**The line annotated.** A melt of density $\rho$ stands in a cylindrical crucible of radius $R$ with its surface a depth $L$ below the open mouth. With $L=0$ at $t=0$,

$$L+\frac{3L^2}{16R}=vt,\qquad v=\frac{mP}{\rho\sqrt{2\pi mkT}},$$

and at late times the total emission falls as $t^{-1/2}$. Here $m$ is the mass of one atom, $P$ the vapour pressure of the melt at its temperature $T$, and $k$ Boltzmann's constant. Emission means the number of atoms leaving the mouth per unit time, summed over all directions.

**Premises.**

1. The melt surface is flat, fills the cross-section and has evaporation coefficient one: every atom that strikes it condenses.
2. Melt and walls share the constant temperature $T$. The walls send back every atom they receive, with the cosine law and the thermal speeds of temperature $T$.
3. Atoms in the crucible do not collide with each other, and none enter through the mouth.
4. The surface moves so slowly that the vapour flow is the steady flow for the momentary depth $L$, and the mass held in the vapour is left out of the balance.
5. The probability that an atom leaving the melt gets out of the mouth before it returns to the melt is taken as $W=1/(1+3L/8R)$.

**Margin, at "$P/\sqrt{2\pi mkT}$": why an equilibrium pressure describes evaporation into vacuum.** Place the melt in a closed box with its saturated vapour, treated as an ideal gas of number density $n=P/kT$. The number of atoms striking unit area of the surface per unit time is

$$J_0=n\int_0^\infty v_z\sqrt{\frac{m}{2\pi kT}}\;e^{-mv_z^2/2kT}\,dv_z=n\sqrt{\frac{kT}{2\pi m}}=\frac{P}{\sqrt{2\pi mkT}} .$$

All these atoms condense, by premise 1. In equilibrium the same number must evaporate. Evaporation is taken as a property of the melt at temperature $T$, independent of what arrives from the vapour, so the rate $J_0$ persists when the vapour is removed. By detailed balance the evaporating atoms also carry the cosine law and the thermal speeds of the equilibrium gas.

**Margin, at "re-emitting walls": why no metal collects on them.** Let $\nu$ be the number of atoms striking unit area of wall per unit time, and let $M$ be its greatest value. A wall element at which $\nu=M$ sees the melt, other wall and the mouth, with cosine-weighted shares $f$, $g$ and $o$ of its view, where $f+g+o=1$. The melt emits $J_0$, the wall at most $M$, and the mouth nothing. Hence

$$M\le fJ_0+gM\quad\Rightarrow\quad M\le\frac{f}{f+o}\,J_0 .$$

At a wall point between melt and mouth $o>0$, so $M<J_0$. A film of the same metal with the vapour pressure of the melt would lose $J_0$ per unit area and gain less than that. It would shrink. This is where the common temperature enters: it makes a bare, re-emitting wall consistent with the flow.

**Margin, at "the melt recedes": gross and net loss.** The melt emits $\pi R^2J_0$ atoms per unit time. A fraction $W$ leaves through the mouth. The remaining fraction $1-W$ comes back and condenses. The net loss is therefore

$$\pi R^2J_0-(1-W)\,\pi R^2J_0=\pi R^2J_0W .$$

This is also the emission $N$ from the mouth, since the walls keep no atoms in steady flow. The returning atoms need not be spread evenly over the surface. The melt stays flat by premise 1, so the total loss alone fixes the motion of the level.

The mass lost by the melt in time $dt$ is $\rho\pi R^2\,dL$. Equating it to $m\pi R^2J_0W\,dt$ gives

$$\frac{dL}{dt}=\frac{mJ_0}{\rho}\,W=vW .$$

The speed $v$ is thus the recession speed of a surface level with the mouth, where $W=1$.

**Margin, at "$3L/8R$": where the fraction comes from.** Consider a cross-section of a long tube, far from both ends. Let $z$ run along the axis from the melt towards the mouth, and let the wall emission be linear, $\nu(z)=\nu_0-gz$, where $g$ now denotes the gradient. A linear profile agrees with the wall balance there: a wall element receives equally from equal distances above and below, and the average of a linear function over such pairs is its value at the element.

An atom crossing the section at angle $\theta$ to the axis last left the wall at a transverse distance $s$ from the crossing point, hence at an axial distance $s\cot\theta$. Without collisions, the number crossing area $dA$ per unit time within solid angle $d\Omega$ is $(\nu/\pi)\cos\theta\,d\Omega\,dA$, with $\nu$ taken at the place of last emission. Atoms moving towards the mouth carry $\nu(z)+gs\cot\theta$. Atoms moving towards the melt carry $\nu(z)-gs\cot\theta$. In the difference $\nu(z)$ cancels, and the net number crossing per unit time is

$$N=\frac{2g}{\pi}\int_0^{\pi/2}\cos^2\theta\,d\theta\int_0^{2\pi}d\varphi\int s\,dA
=\frac g2\int_0^{2\pi}d\varphi\int s\,dA ,$$

because $\cos\theta\cot\theta\sin\theta=\cos^2\theta$ and the $\theta$ integral is $\pi/4$.

For a fixed azimuth $\varphi$, cut the disc into chords along that direction. A chord at distance $y$ from the centre has length $c=2\sqrt{R^2-y^2}$, and $s$ runs over it from $0$ to $c$. Its contribution is $c^2/2=2(R^2-y^2)$ per unit width, so

$$\int s\,dA=\int_{-R}^{R}2(R^2-y^2)\,dy=\frac{8R^3}{3},\qquad N=\frac{8\pi R^3}{3}\,g .$$

Now let the linear profile fall from $J_0$ at the melt to zero at the mouth, so that $g=J_0/L$. This is the long-tube assumption. Dividing $N$ by $\pi R^2J_0$ gives $W=8R/3L$.

**Margin, at "approximated by": what is being joined.** At $L=0$ every evaporated atom is outside, so $1/W=1$. The long tube gives $1/W=3L/8R$. Premise 5 adds the two, as one adds resistances in series:

$$\frac1W=1+\frac{3L}{8R}.$$

The sum reproduces both end cases. Between them it is an interpolation, and its first slope can be compared with a direct count. For $L\ll R$ a wall element sees melt in the lower half of its view and the open mouth in the upper half, so it receives $J_0/2$ per unit area. The wall area $2\pi RL$ then intercepts $\pi RLJ_0$ atoms per unit time, a fraction $L/R$ of those emitted. Half of them are sent back down to the melt. To first order in $L/R$ the count gives

$$W=1-\frac{L}{2R},\qquad\text{while premise 5 gives}\qquad W=1-\frac{3L}{8R}.$$

Inserting each into $dL/dt=vW$ gives, to second order in $t$, $L=vt-v^2t^2/4R$ for the count and $L=vt-3v^2t^2/16R$ for the interpolation. The annotated law therefore has the right initial speed and too small an initial deceleration.

**Margin, at "obeys": the integration.** With premise 5 the equation of motion separates:

$$\left(1+\frac{3L}{8R}\right)dL=v\,dt .$$

Since $T$ is constant, so are $P$, $\rho$ and $v$. Integration from $L=0$ at $t=0$ gives

$$L+\frac{3L^2}{16R}=vt .$$

The denominator 16 is twice the 8 in $W$, because $\int L\,dL=L^2/2$.

**Margin, at the same place: solving for the depth.** Multiply the law by $3/4R$ and add one. The left side becomes a square:

$$1+\frac{3L}{4R}+\frac{9L^2}{64R^2}=\left(1+\frac{3L}{8R}\right)^2=1+\frac t\tau,\qquad \tau=\frac{4R}{3v}.$$

The bracket is positive, which selects the positive root:

$$L(t)=\frac{8R}{3}\left(\sqrt{1+\frac t\tau}-1\right).$$

The bracket is also $1/W$. The emission follows without further integration:

$$N(t)=\pi R^2J_0W=\frac{\pi R^2J_0}{\sqrt{1+t/\tau}} .$$

**Margin, at "$L=0$ at $t=0$": a crucible that is not full.** If the surface starts at depth $L_0$, integration from there gives

$$L+\frac{3L^2}{16R}=v(t+t_0),\qquad t_0=\frac1v\left(L_0+\frac{3L_0^2}{16R}\right).$$

The charge behaves as one that started level with the mouth a time $t_0$ earlier. The same parabola is followed from a later point.

**Margin, at "late times": late compared with what.** The comparison time is $\tau$. For $t\gg\tau$,

$$L\simeq\sqrt{\frac{16Rvt}{3}},\qquad N\simeq\pi R^2J_0\sqrt{\frac\tau t}.$$

The depth grows as $t^{1/2}$ because the speed of recession is inversely proportional to the depth already reached. The emission is proportional to that speed, so it falls as $t^{-1/2}$. At any finite time the local exponent is

$$\frac{d\ln N}{d\ln t}=-\frac12\,\frac{t/\tau}{1+t/\tau},$$

which runs from $0$ at the start to $-1/2$. The late form lies above the full expression at every $t>0$, since $t/\tau<1+t/\tau$.

The emission $N$, divided by its initial value $\pi R^2J_0$, is plotted against $t/\tau$ on logarithmic axes, together with its late form; in these units the curves are the same for every $R$ and $v$. The full expression starts out level and bends towards the straight line of the late form. At $t=\tau$ the late form still gives the initial emission, while the full expression has fallen to 0.707 of it.

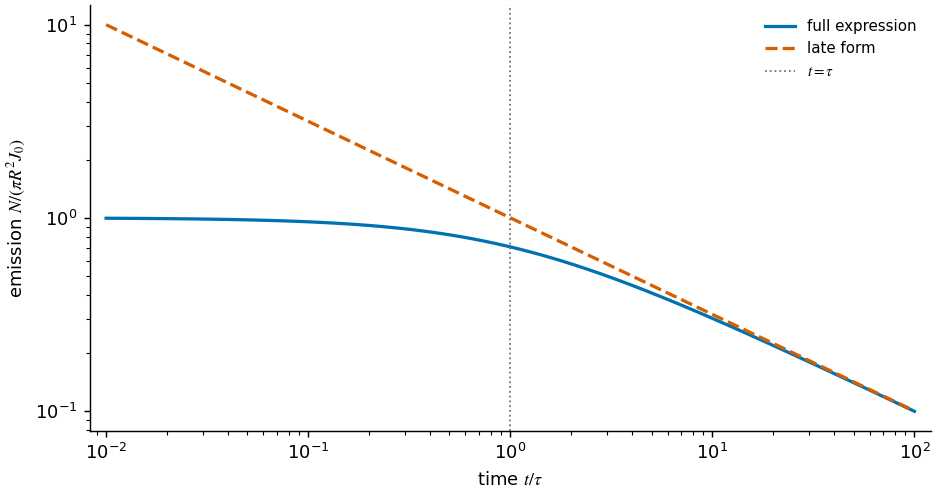

**Margin, at "total": the forward beam does not follow this law.** Take the rays leaving the mouth parallel to the axis. Traced back without collisions, each one ends on the melt, whatever the value of $L$. The number per unit time and solid angle in this direction is therefore

$$I(0)=\pi R^2\,\frac{J_0}{\pi}=R^2J_0 ,$$

independent of depth and time while the premises hold. The decline of $N$ belongs to the oblique directions. A forward intensity cannot be turned into the total emission by a fixed factor as the level falls.

**Margin, at "so slowly": the size of what premise 4 leaves out.** All surfaces emit at temperature $T$, at no more than $J_0$ per unit area. The vapour density is then nowhere above the saturated value $\rho_v=mP/kT$. The vapour space has volume $\pi R^2L$, and the melt has lost the mass $\rho\pi R^2L$. The mass stored as vapour is thus at most a fraction $\rho_v/\rho$ of the mass lost.

**Margin, worked numbers: a small metal-epitaxy cell.** The charge is a model melt with the atomic mass of silver, 107.87 amu. Its vapour pressure is assumed to be 1 Pa and its density 9000 kg/m³ at the cell temperature of 1300 K. The results belong to this model. The crucible has radius 5 mm and depth 40 mm, and is full at the start.

The evaporation rate and the initial recession speed are

- $J_0$ = 7.04 × 10²¹ m⁻² s⁻¹,
- $v$ = 1.40 × 10⁻⁷ m/s, or 0.504 mm per hour.

The comparison time is $\tau=4R/3v$ = 13.2 h. After 100 h of operation $t/\tau$ = 7.56, and the closed form gives

- depth $L$ = 25.7 mm, which is less than the crucible depth,
- escape probability $W$ = 0.342,
- emission $N$ = 1.89 × 10¹⁷ s⁻¹, down from 5.53 × 10¹⁷ s⁻¹ at the start.

Putting the depth back into the parabola, $L$ = 25.7 mm and $3L^2/16R$ = 24.7 mm add up to $vt$ = 50.4 mm. The local exponent of the emission is −0.442. The late form would give $W$ = 0.364 in place of 0.342.

Two premises can be tested on the model. The ratio $\rho_v/\rho$ is 1.1 × 10⁻⁹, which bounds the stored share of the lost mass. For hard spheres of assumed diameter $d$ = 0.3 nm, the mean free path in the saturated vapour, $kT/(\sqrt2\,\pi d^2P)$, is 44.9 mm. It exceeds both the crucible radius and the depth reached.